\section*{Margin comments on the always stable predictor--corrector: the assumption of a real spectrum}

\paragraph{The statement and its premises.}
Let $y$ be the vector of induced dipoles of a polarisable system whose nuclei follow a prescribed smooth trajectory, sampled with time step $h$. At each time $t$ the self-consistent dipoles $y^*(t)$ are the fixed point of an iteration $y\mapsto F(y)$. For an integer $k\ge2$ the scheme predicts from the $k$ previous values and then applies $F$ once:
\begin{equation}\label{scheme}
y_p(t)=\sum_{m=1}^{k}B_m\,y(t-mh),\qquad y(t)=wF(y_p)+(1-w)\,y_p ,
\end{equation}
with
\begin{equation}\label{coef}
B_m=(-1)^{m+1}\,\frac{m}{C}\binom{2k}{k-m},\qquad C=\binom{2k-2}{k-1},\qquad w=\frac{k}{2k-1}.
\end{equation}
Three premises are made.
\begin{enumerate}
\item The iteration is affine, $F(y)=y^*+M(y-y^*)$, with a real matrix $M$ that is the same at every step.
\item The iteration converges: each eigenvalue $\lambda$ of $M$ has $|\lambda|<1$.
\item Each eigenvalue of $M$ is real.
\end{enumerate}
The result is that the error contains no odd power of $h$ below $h^{2k-1}$, and that every perturbation of the stored dipoles decays. The comments keep the first two premises, locate the step that needs the third, and then drop it.

\paragraph{At the coefficients: three sums.}
Put $u_m=\binom{2k}{k-m}$ and $v_m=(k+m)u_m$. The ratio of neighbouring binomial coefficients gives $v_{m+1}=(k-m)u_m$, so that $v_{k+1}=0$ and $v_1=ku_0=2(2k-1)C$. Multiplying out,
\begin{equation}
\begin{aligned}
v_m-v_{m+1}&=2m\,u_m,\\
(2m-1)v_m+(2m+1)v_{m+1}&=2(2k-1)\,m\,u_m,\\
(2m-1)^3v_m+(2m+1)^3v_{m+1}&=\bigl[8(2k-3)m^3+2(6k-1)m\bigr]u_m .
\end{aligned}
\end{equation}
Sum the first line over $m=1,\dots,k$ as it stands, and the other two with the sign $(-1)^{m+1}$. Each left side telescopes to $v_1$, which gives
\begin{equation}\label{sums}
\sum_m|B_m|=2k-1,\qquad \sum_mB_m=1,\qquad \sum_m m^2B_m=-2c,
\end{equation}
where $c=k/[2(2k-3)]$. The second sum says that a constant is predicted without error. The third fixes the leading error of the predictor, and the first will fix $w$.

\paragraph{At ``no odd power'': one identity.}
The binomial theorem applied to $(e^{i\theta/2}-e^{-i\theta/2})^{2k}$ gives
\begin{equation}
\Bigl(2\sin\frac{\theta}{2}\Bigr)^{2k}=u_0+2\sum_{m=1}^{k}(-1)^m u_m\cos m\theta .
\end{equation}
Differentiation with respect to $\theta$ supplies the factor $m$ in $B_m$:
\begin{equation}\label{sine}
\sum_{m=1}^{k}B_m\sin m\theta=d\,\Bigl(2\sin\frac{\theta}{2}\Bigr)^{2k-2}\sin\theta,\qquad d=\frac{k}{C}.
\end{equation}
The right side starts with $d\,\theta^{2k-1}$. Comparing powers of $\theta$ shows that $\sum_m m^jB_m$ vanishes for odd $j\le2k-3$ and equals $(-1)^{k-1}(2k-1)!\,d$ for $j=2k-1$. The Taylor expansion of each $y(t-mh)$ about $t$ then yields $y_p=y+Dy$, with
\begin{equation}\label{Dop}
D=-c\,h^2\partial_t^2+(\text{higher even powers})+(-1)^kd\,h^{2k-1}\partial_t^{2k-1}+(\text{higher odd powers}).
\end{equation}
Running the trajectory backwards replaces $h$ by $-h$ and leaves the even terms unchanged. The predictor therefore first distinguishes the two directions of time at order $h^{2k-1}$.

\paragraph{At the corrector: reversibility does not use the third premise.}
Define $A=1-w(1-M)$. By the first premise the corrector reads $y=Ay_p+(1-A)y^*$. By the second, $1-A=w(1-M)$ is invertible. With $G=(1-A)^{-1}A$ and $y_p=y+Dy$ the corrector becomes $y=y^*+GDy$, and repeated substitution gives the formal series
\begin{equation}\label{track}
y=y^*+GDy^*+(GD)^2y^*+\cdots .
\end{equation}
The leading error is $-c\,h^2G\,\partial_t^2y^*$. An odd power in $(GD)^2$ needs one odd and one even factor and so has order $h^{2k+1}$ or higher. The lowest odd term is therefore $(-1)^kd\,h^{2k-1}G\,\partial_t^{2k-1}y^*$, whether the eigenvalues are real or complex. Equation~\eqref{track} describes one particular solution. Whether other solutions approach it is the separate question of stability.

\paragraph{At ``decays'': the characteristic equation.}
The difference $\delta_n$ at $t=nh$ between two solutions with the same $y^*(t)$ obeys $\delta_n=A\sum_mB_m\delta_{n-m}$. Insert $\delta_n\propto z^n$ and use a basis in which $M$ is triangular. The characteristic determinant splits into one factor for each eigenvalue $\lambda$:
\begin{equation}\label{poly}
z^k-a\sum_{m=1}^{k}B_mz^{k-m}=0,\qquad a=1-w(1-\lambda).
\end{equation}
For $z\ne0$ this is
\begin{equation}\label{char}
a\,b(z)=1,\qquad b(z)=\sum_{m=1}^{k}B_mz^{-m}.
\end{equation}
Call $\lambda$ stable if all $k$ roots have $|z|<1$. To each root belongs the decay rate
\begin{equation}
\Gamma=-\frac{\ln|z|}{h},
\end{equation}
which is negative for a growing perturbation. At $a=0$ all roots lie at $z=0$. The polynomial in Eq.~\eqref{poly} has leading coefficient one, so its roots move continuously with $a$, and none can leave the unit disc without passing through a point $z=e^{i\theta}$. By Eq.~\eqref{char} that passage requires $a=1/b(e^{i\theta})$.

\paragraph{At the value of $w$: here the assumption enters.}
\emph{If $\lambda$ is real}, then $a$ is real, and a passage requires $\operatorname{Im}b(e^{i\theta})=0$. This imaginary part is minus the sum in Eq.~\eqref{sine}, which has no zero for $0<|\theta|<\pi$. Two points remain, $z=1$ and $z=-1$. The signs of the $B_m$ alternate, so Eq.~\eqref{sums} gives $b(1)=1$ and $b(-1)=-(2k-1)$. No passage can therefore occur in the interval
\begin{equation}\label{interval}
-\frac{1}{2k-1}<a<1 ,
\end{equation}
and since it contains $a=0$, the whole interval is stable.

For $w>0$ the eigenvalues $-1<\lambda<1$ correspond to $1-2w<a<1$. This range lies inside the interval~\eqref{interval} when $w\le k/(2k-1)$. For a larger $w$ the eigenvalue $\lambda=1-2k/[(2k-1)w]$ belongs to a convergent iteration and puts a root at $z=-1$. The weight in Eq.~\eqref{coef} is thus the largest one that makes every real $\lambda$ in $(-1,1)$ stable, and this is the meaning of ``always stable''. The third premise was used once, to reduce the unit circle to the two points $z=\pm1$.

\paragraph{At ``real'': the order of the updates matters.}
Linear induced dipoles satisfy $y=\alpha(E+Ty)$. Here $E$ is the field of the permanent charges, $\alpha$ is the symmetric positive definite matrix with the site polarisabilities as its diagonal blocks, and $T$ is the symmetric dipole interaction matrix, whose diagonal blocks vanish. If all dipoles are updated simultaneously from the old values, then
\begin{equation}
M=\alpha T=\alpha^{1/2}\bigl(\alpha^{1/2}T\alpha^{1/2}\bigr)\alpha^{-1/2}.
\end{equation}
This matrix is similar to a symmetric one, and the third premise holds.

In a sequential sweep the sites are visited in turn, and each new dipole is used at once. Split $\alpha T=L+U$ into its strictly lower and strictly upper block triangular parts. The sweep produces $y'=\alpha E+Ly'+Uy$, so that
\begin{equation}\label{sweep}
M=(1-L)^{-1}U .
\end{equation}
The fixed point is the same, but the similarity argument no longer applies. The three-site model below has complex eigenvalues under this sweep.

\paragraph{Dropping the assumption: the first correction.}
Write $\lambda=\lambda_0+i\eta$ with real $\lambda_0$ and $\eta$. Since $M$ is real, the conjugate eigenvalue is also present; its roots are the conjugate ones and have the same rates, so it suffices to take $\eta>0$. Then
\begin{equation}
a=a_0+iw\eta,\qquad a_0=1-w(1-\lambda_0).
\end{equation}
Let $a_0\ne0$, and let $z_0$ be a simple root for $\eta=0$, with rate $\Gamma_0$. Differentiating Eq.~\eqref{char} and using $b=1/a$ gives
\begin{equation}\label{deriv}
\frac{\mathrm d\ln z}{\mathrm da}=\frac{1}{a^2N(z)},\qquad N(z)=-z\,b'(z)=\sum_{m=1}^{k}mB_mz^{-m}.
\end{equation}
A simple root has $N(z_0)\ne0$. To first order $\ln z$ changes by $iw\eta/[a_0^2N(z_0)]$, and the real part of this change is the change of $\ln|z|$. Hence $\Gamma=\Gamma_0+\Delta\Gamma+O(\eta^2)$, with
\begin{equation}\label{shift}
\Delta\Gamma=-\frac{w\,\eta}{h\,a_0^2}\,\frac{\operatorname{Im}N(z_0)}{|N(z_0)|^2}.
\end{equation}
This is the first correction. For a real root $N(z_0)$ is real and the rate is unchanged at first order. For a conjugate pair of roots the two values of $\operatorname{Im}N$ are opposite, so the common rate splits into $\Gamma_0\pm|\Delta\Gamma|$. The slower member governs the perturbation at long times. If the least damped roots are such a pair and $\operatorname{Im}N(z_0)\ne0$, an imaginary part of either sign therefore weakens the damping in proportion to its magnitude.

\paragraph{The correction written out for $k=2$.}
Here $B_1=2$, $B_2=-1$ and $w=2/3$. Equation~\eqref{poly} is $z^2-2az+a=0$, with roots
\begin{equation}\label{two}
z_\pm=a\pm i\sqrt{a(1-a)} .
\end{equation}
For $0<a_0<1$ and $\eta=0$ they form a conjugate pair with $|z_\pm|^2=a_0$. Differentiation gives $\mathrm d\ln z_\pm/\mathrm da=1/(2a)\mp i/[2\sqrt{a(1-a)}]$, and so
\begin{equation}\label{twoshift}
\Gamma_0=-\frac{\ln a_0}{2h},\qquad \Delta\Gamma_\pm=\mp\frac{\eta}{3h\sqrt{a_0(1-a_0)}} .
\end{equation}
As $\lambda_0$ approaches one, so does $a_0$. The damping $\Gamma_0$ then tends to zero, while the coefficient of $\eta$ grows without bound.

\paragraph{How much imaginary part is tolerated.}
Solving $a=1/b(e^{i\theta})$ for $\lambda$ gives the closed curve on which a root has unit modulus:
\begin{equation}\label{curve}
\Lambda(\theta)=1-\frac1w\Bigl[1-\frac{1}{b(e^{i\theta})}\Bigr].
\end{equation}
The denominator does not vanish, since $b(\pm1)\ne0$ and $\operatorname{Im}b\ne0$ elsewhere on the circle. By Eq.~\eqref{sine}, $\operatorname{Im}\Lambda>0$ for $0<\theta<\pi$. For a given $\lambda_0$ in $(-1,1)$, stability persists as $\eta$ rises from zero until $\lambda$ first meets the curve, at a threshold $\eta_c$ determined by
\begin{equation}\label{threshold}
\operatorname{Re}\Lambda(\theta)=\lambda_0,\qquad \eta_c=\operatorname{Im}\Lambda(\theta).
\end{equation}
For small $\theta$, Eqs.~\eqref{sums} and~\eqref{sine} give $\operatorname{Re}b=1+c\theta^2+O(\theta^4)$ and $\operatorname{Im}b=-d\,\theta^{2k-1}[1+O(\theta^2)]$. To leading order, then, $1-\lambda_0=c\theta^2/w$ and $\eta_c=d\,\theta^{2k-1}/w$. Eliminating $\theta$,
\begin{equation}\label{cusp}
\eta_c=\frac{d}{w}\Bigl[\frac{w(1-\lambda_0)}{c}\Bigr]^{k-1/2}\bigl[1+O(1-\lambda_0)\bigr].
\end{equation}
The stable region ends in a cusp at $\lambda=1$. Its exponent comes from the power $\theta^{2k-1}$ in Eq.~\eqref{sine}: the identity that postpones irreversibility to order $h^{2k-1}$ also narrows the cusp.

The root does leave the disc at this threshold. On the curve $N=i\,\mathrm db/\mathrm d\theta$, which is $2ic\theta$ to leading order, and $a$ tends to one. Equation~\eqref{deriv} then gives $\partial\ln|z|/\partial\eta=w/(2c\theta)>0$ to the same order. Convergence of $F$ allows any $\eta$ below $(1-\lambda_0^2)^{1/2}$, which exceeds the threshold~\eqref{cusp} when $\lambda_0$ is close enough to one. For each $k\ge2$ there are consequently convergent iterations that make the scheme unstable. The argument holds for any fixed $w>0$, so no other choice of the weight restores stability on the whole disc $|\lambda|<1$.

\paragraph{A premise that can replace the third.}
Let
\begin{equation}\label{radius}
\rho_k=\min_\theta|\Lambda(\theta)| .
\end{equation}
The point $\lambda=0$ is stable, and the disc $|\lambda|<\rho_k$ contains no point of the curve. An iteration whose spectral radius is below $\rho_k$ therefore gives a stable scheme, whatever the phases of its eigenvalues. For $k=2$ put $x=\cos\theta$. Then $|b|^2=5-4x$, $\operatorname{Re}b=1+2x-2x^2$ and $\Lambda=(3-b)/(2b)$, so that
\begin{equation}
|\Lambda|^2=\frac{2-4x+3x^2}{5-4x}.
\end{equation}
The derivative vanishes where $2x^2-5x+2=0$. The solution in $[-1,1]$ is $x=1/2$, and it gives $\rho_2=1/2$. For larger $k$ the minimum is found numerically below.

\paragraph{A model in which the assumption fails.}
Take the induced dipoles of three oxide ions in a polarisable-ion model of a gate oxide, advanced with $h=1$~fs. The ions are point dipoles at the corners of a rigid equilateral triangle, with an assumed side $\ell=2.5$~\AA\ and an assumed isotropic polarisability volume $\alpha_v=2$~\AA$^3$; the polarisability in SI units is $4\pi\varepsilon_0\alpha_v$. The dipole components normal to the triangle decouple from those in its plane, and the model consists of these three normal components. All numbers below belong to this model.

A normal dipole $y_j$ produces the normal field $-y_j/(4\pi\varepsilon_0\ell^3)$ at each of the other corners. Thus
\begin{equation}
L=-\kappa\begin{pmatrix}0&0&0\\1&0&0\\1&1&0\end{pmatrix},\qquad U=L^{\mathsf T},\qquad \kappa=\frac{\alpha_v}{\ell^3}=0.128.
\end{equation}
The simultaneous update has the real eigenvalues $-2\kappa$, $\kappa$, $\kappa$. Its spectral radius is $0.256$, so the scheme built on it is stable for every $k\ge2$. For the sequential sweep, $\det(1-L)=1$ and Eq.~\eqref{sweep} give
\begin{equation}
\det(\lambda-M)=\begin{vmatrix}\lambda&\kappa&\kappa\\ \lambda\kappa&\lambda&\kappa\\ \lambda\kappa&\lambda\kappa&\lambda\end{vmatrix}
=\lambda\bigl[\lambda^2-\kappa^2(3-\kappa)\lambda+\kappa^3\bigr].
\end{equation}
The eigenvalue zero is stable. For $0<\kappa<1$ the other two are $\lambda_0\pm i\eta$, with
\begin{equation}\label{model}
\lambda_0=\tfrac{1}{2}\kappa^2(3-\kappa),\qquad \eta=\tfrac{1}{2}\kappa^{3/2}(1-\kappa)\sqrt{4-\kappa},\qquad |\lambda|=\kappa^{3/2}.
\end{equation}
The values are $\lambda_0=0.0235$, $\eta=0.0393$ and $|\lambda|=0.0458$. The sequential sweep has the smaller spectral radius of the two updates, and it violates the third premise.

\paragraph{The size of the correction.}
In the table, $\Gamma_0$ is the rate of the least damped pair of roots of Eq.~\eqref{poly} for the real eigenvalue $\lambda_0$. The shift $\Delta\Gamma$ is Eq.~\eqref{shift} for the member of the pair that loses damping. The rate $\Gamma$ belongs to the same root when Eq.~\eqref{poly} is solved with the complex eigenvalue, without expansion in $\eta$. Rates are in ps$^{-1}$. The last two columns follow from Eqs.~\eqref{threshold} and~\eqref{radius}.

\begin{center}
\begin{tabular}{ccccccc}
\hline
$k$ & $\Gamma_0$ & $\Delta\Gamma$ & $\Gamma_0+\Delta\Gamma$ & $\Gamma$ & $\eta_c$ & $\rho_k$\\
\hline
2 & $526.3$ & $-27.5$ & $498.8$ & $497.5$ & $0.542$ & $0.500$\\
4 & $154.4$ & $-29.1$ & $125.3$ & $124.8$ & $0.195$ & $0.190$\\
6 & $59.1$ & $-30.0$ & $29.1$ & $28.8$ & $0.0758$ & $0.0793$\\
8 & $23.3$ & $-31.2$ & $-7.9$ & $-8.2$ & $0.0292$ & $0.0323$\\
\hline
\end{tabular}
\end{center}

In each row the first-order shift reproduces $\Gamma-\Gamma_0$ to within a tenth. Its magnitude varies by less than a third among the rows, while $\Gamma_0$ falls by a factor of $23$ from $k=2$ to $k=8$. The correction accordingly amounts to $5\%$ of the damping for $k=2$, $19\%$ for $k=4$, $51\%$ for $k=6$ and $134\%$ for $k=8$.

For $k=2$, $k=4$ and $k=6$ the spectral radius is below $\rho_k$ and the scheme remains stable. For $k=6$ the decay time lengthens from $16.9$~fs to $34.7$~fs. For $k=8$ the imaginary part exceeds $\eta_c$ and the rate is negative: a perturbation of the dipoles grows by a factor $e$ every $122$~fs, although the iteration converges. The step $h$ does not occur in Eq.~\eqref{poly}, so a shorter step leaves the growth per step unchanged and raises the growth per unit time.

The threshold $\eta_c$ falls ever more steeply with $\lambda_0$ as $k$ rises, and it leaves a widening range of $\eta$ in which the iteration converges but the scheme is unstable. The figure shows Eq.~\eqref{threshold} on a logarithmic scale for $k=2$, $4$, $6$ and $8$, each with $w=k/(2k-1)$, together with the limit of convergence $|\lambda|=1$. The eigenvalue of the sequential sweep, at $\lambda_0=0.0235$ and $\eta=0.0393$, lies in the stable region below the first three thresholds and just above the one for $k=8$.

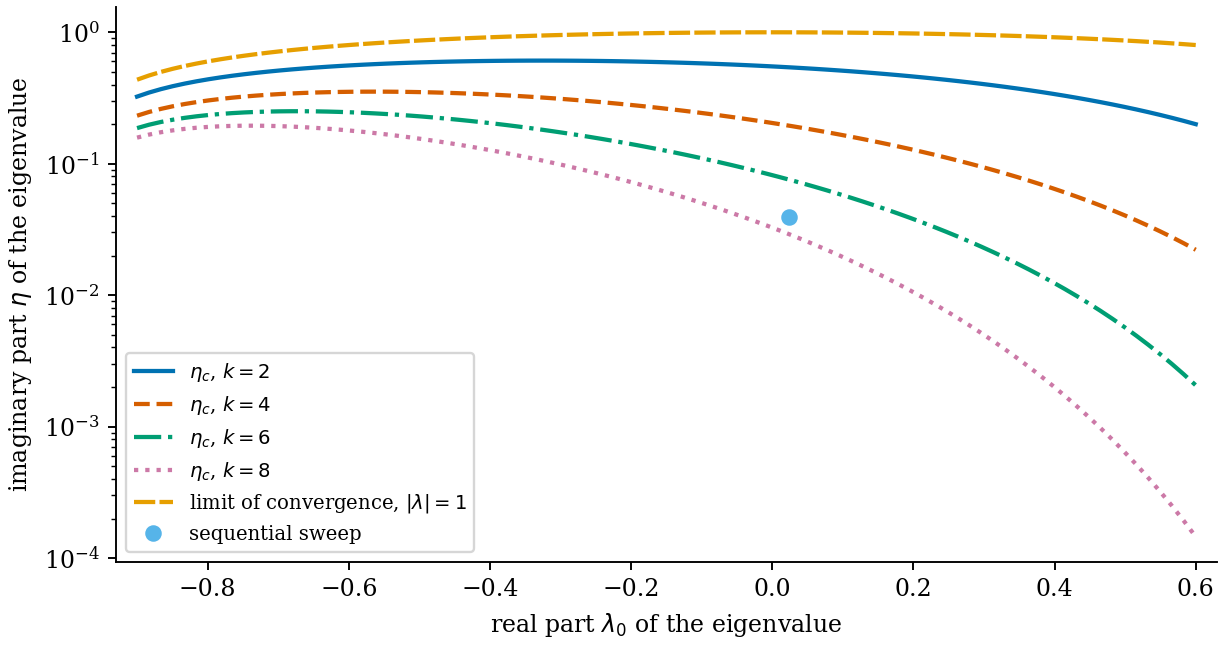

\paragraph{Restoring the premise in the model.}
Let $F$ consist of a forward sweep followed by a backward sweep. The backward sweep exchanges $L$ and $U$, and $L$ commutes with $(1-L)^{-1}$, so
\begin{equation}
M=(1-U)^{-1}L\,(1-L)^{-1}U=Q^{-1}LL^{\mathsf T},\qquad Q=(1-L)(1-L)^{\mathsf T}=H+LL^{\mathsf T},
\end{equation}
where $H=1-L-U$. The eigenvalues of $H$ are $1+2\kappa$, $1-\kappa$, $1-\kappa$, so $H$ and $Q$ are positive definite for $0<\kappa<1$. The eigenvalue problem $LL^{\mathsf T}\xi=\lambda Q\xi$ is then a symmetric one with a positive definite right-hand matrix. Its eigenvalues are real, and for a real eigenvector $\xi$
\begin{equation}
\lambda=\frac{\xi^{\mathsf T}LL^{\mathsf T}\xi}{\xi^{\mathsf T}H\xi+\xi^{\mathsf T}LL^{\mathsf T}\xi},\qquad 0\le\lambda<1 .
\end{equation}
All three premises hold for this double sweep, and the scheme~\eqref{scheme} with the coefficients~\eqref{coef} is stable for every $k\ge2$.